\section*{Crosstalk peak when the two driver resistances differ}

\textbf{Question.} Two parallel copper wires at a pitch of 64 nm each have capacitance $C_g$ to ground and $C_c=C_g$ to each other. Each wire is modelled as one node, joined to an ideal source through a lumped resistance: $R_1$ for the switching wire, $R_2$ for the quiet wire. Both wires start at zero. At $t=0$ source 1 steps from 0 to 1, while source 2 stays at 0; voltages are in units of the step. For $R_1=R_2$ the noise peak on the quiet wire is
\begin{equation}
V_0=\tfrac12 (k-1)\,k^{-k/(k-1)},\qquad k=1+\frac{2C_c}{C_g}.
\end{equation}
(a) Show where $R_1=R_2$ enters. (b) Derive the first correction for unequal resistances. (c) Evaluate it for an assumed mismatch $\delta=(R_2-R_1)/(R_2+R_1)=0.1$.

\textbf{Solution (a).} Let $R=(R_1+R_2)/2$, so that $R_1=R(1-\delta)$ and $R_2=R(1+\delta)$, and let $\tau=RC_g$. The node equations are
\begin{equation}
\begin{aligned}
R_1\left[(C_g+C_c)\dot V_1-C_c\dot V_2\right]+V_1&=1,\\
R_2\left[(C_g+C_c)\dot V_2-C_c\dot V_1\right]+V_2&=0.
\end{aligned}
\end{equation}
Their sum and difference, with $S=V_1+V_2$ and $D=V_1-V_2$, give
\begin{equation}
\begin{aligned}
\tau\dot S+S-\delta k\tau\dot D&=1,\\
k\tau\dot D+D-\delta\tau\dot S&=1.
\end{aligned}
\end{equation}
The even and odd modes decouple when $\delta=0$. This is where equal resistances enter. Then $V_2=(S-D)/2=\tfrac12(e^{-t/k\tau}-e^{-t/\tau})$, whose maximum, at $t=\tau k\ln k/(k-1)$, is $V_0$.

\textbf{Solution (b).} For $\delta\neq0$, the Laplace transform of the node equations (variable $p$) gives
\begin{equation}
\tilde V_2(p)=\frac{(1+\delta)(k-1)\tau/2}{1+(k+1)\tau p+k(1-\delta^2)\tau^2p^2}.
\end{equation}
The denominator factors as $(1+a\tau p)(1+b\tau p)$ with
\begin{equation}
a,b=\tfrac12\left[k+1\pm\sqrt{(k-1)^2+4k\delta^2}\,\right],\qquad a>b>0.
\end{equation}
Inversion yields
\begin{equation}
V_2(t)=\frac{(1+\delta)(k-1)}{2(a-b)}\left(e^{-t/a\tau}-e^{-t/b\tau}\right).
\end{equation}
Its single stationary point is $t=\tau\,ab\ln(a/b)/(a-b)$. There the second exponential equals $b/a$ times the first, so the peak is
\begin{equation}
V(\delta)=(1+\delta)\,\frac{k-1}{2a}\left(\frac ba\right)^{b/(a-b)}.
\end{equation}
Both $a$ and $b$ depend on $\delta$ through $\delta^2$ and are smooth at $\delta=0$ for $k>1$. The linear term therefore comes from the prefactor alone:
\begin{equation}
V(\delta)=V_0(1+\delta)+O(\delta^2).
\end{equation}
The first correction is $\delta V_0$. It raises the peak when the quiet wire has the larger resistance. A common scale factor in $R_1$ and $R_2$ still cancels.

The first-order expansion of $V(\delta)$ is plotted together with the full peak formula against the mismatch $\delta$, at fixed $C_c/C_g=1$. The straight line is tangent to the full curve at $\delta=0$. Away from that point the full peak lies above the line for either sign of $\delta$, most visibly when the quiet wire has much the larger resistance.

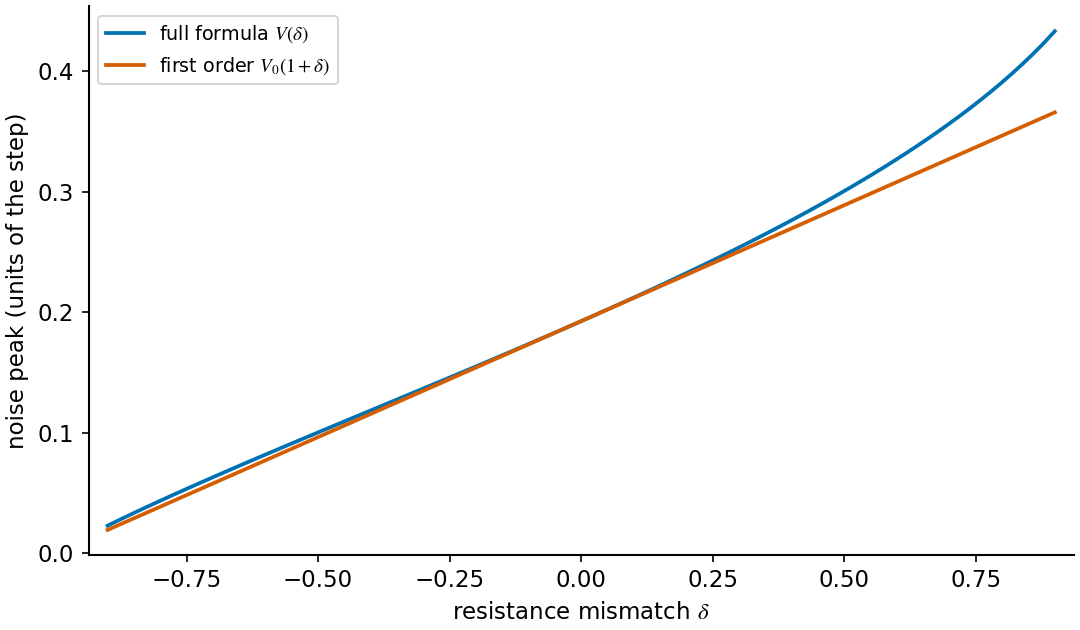

\textbf{Solution (c).} Here $C_c/C_g=1$ gives $k=3$. Pitch and material enter the model through its capacitances and resistances.
\begin{center}
\begin{tabular}{ll}
Quantity & Value (units of the step)\\
\hline
$V_0$ & 0.192\\
First correction $\delta V_0$ & 0.0192\\
Peak to first order & 0.2117\\
Peak $V(\delta)$ from the full formula & 0.2120
\end{tabular}
\end{center}
The first correction is 10 \% of $V_0$; the full shift is 10.2 \%. These values belong to the model pair with the assumed mismatch.

Exchanging the roles of the wires replaces $\delta$ by $-\delta$ and leaves $a$ and $b$ unchanged. The peak becomes 0.1735, and the two peaks satisfy
\begin{equation}
\frac{V(-\delta)}{V(\delta)}=\frac{1-\delta}{1+\delta}=\frac{R_1}{R_2}.
\end{equation}